Hydrogen with a fixed nucleus, static field $F$ along $x$, atomic units. The trial response is $\phi=-F(ax+b\,xr)\psi_0$, with $\psi_0$ the ground state. Each point of the map below is one such trial, and each ring joins trials that give the same estimate $-2J/F^2$ of the polarizability. Here $J$ is the second-order energy functional, and

$$J[\phi]-E_2=\langle\phi-\psi_1|H_0-E_0|\phi-\psi_1\rangle\ge 0 ,$$

where $\psi_1$ is the exact first-order response and $E_2$ the exact second-order energy. So the rings are curves of equal squared distance from the pink diamond, with $H_0-E_0$ as the measure of distance.

The white line holds the trials made of $x$ alone. It only grazes the orange ring, at the white dot, so 4.0 is the best it can do. Now follow the vertical grid line at $a=0$, the trials made of $xr$ alone. It cuts *through* the orange ring. Between the two crossings it runs inside, where the estimates exceed 4.0. So $xr$ alone beats $x$ alone!

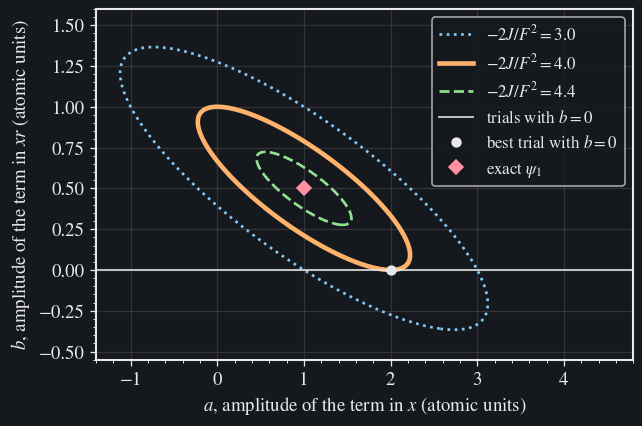

It can't be a better grip on the field. The field term is the overlap of $\phi$ with $x\psi_0$, so at equal norm nothing couples better than $x\psi_0$ itself. Possible reason: $xr$ puts more of the response in the outer cloud, and a response of the same norm costs less energy there. Does the saving outweigh the lost coupling?

For a single term of amplitude $c$, the estimate is $gc-kc^2$: field gain minus energy cost. Its maximum is $g^2/4k$.

- $x$ alone: $g=4\langle x^2\rangle=4$ and $k=\langle|\nabla x|^2\rangle=1$. Maximum $16/4=4$.
- $xr$ alone: $g=4\langle x^2r\rangle=\tfrac43\langle r^3\rangle=10$ and $k=\langle|\nabla(xr)|^2\rangle=2\langle r^2\rangle=6$. Maximum $100/24\approx4.17$.

For equal norms, divide $g^2$ and $k$ by the squared norm: $\langle x^2\rangle=1$ for $x$, $\langle x^2r^2\rangle=7.5$ for $xr$. Then $g^2$ drops from 16 to 13.3, a loss of 17%, while $k$ drops from 1 to 0.8, a saving of 20%. The cheaper response wins, narrowly.

Check on the map: along any straight line the estimate is a parabola, so the best $xr$ trial must sit halfway between the two orange crossings at $a=0$. The sum puts it at $b=10/12\approx0.83$. Reading the crossings off the axis and halving gives the same place.

This is how I'll picture the minimum principle from now on. Restricting the trial function draws a line across the map, and minimising $J$ slides along it to the smallest ring it touches. For $x$ alone that ring is the orange one. For $xr$ alone it is an undrawn ring between orange and green. What remains is the squared distance to the diamond, times $2/F^2$: with the exact polarizability at 4.5, the shortfall is 0.50 for $x$ and 0.33 for $xr$.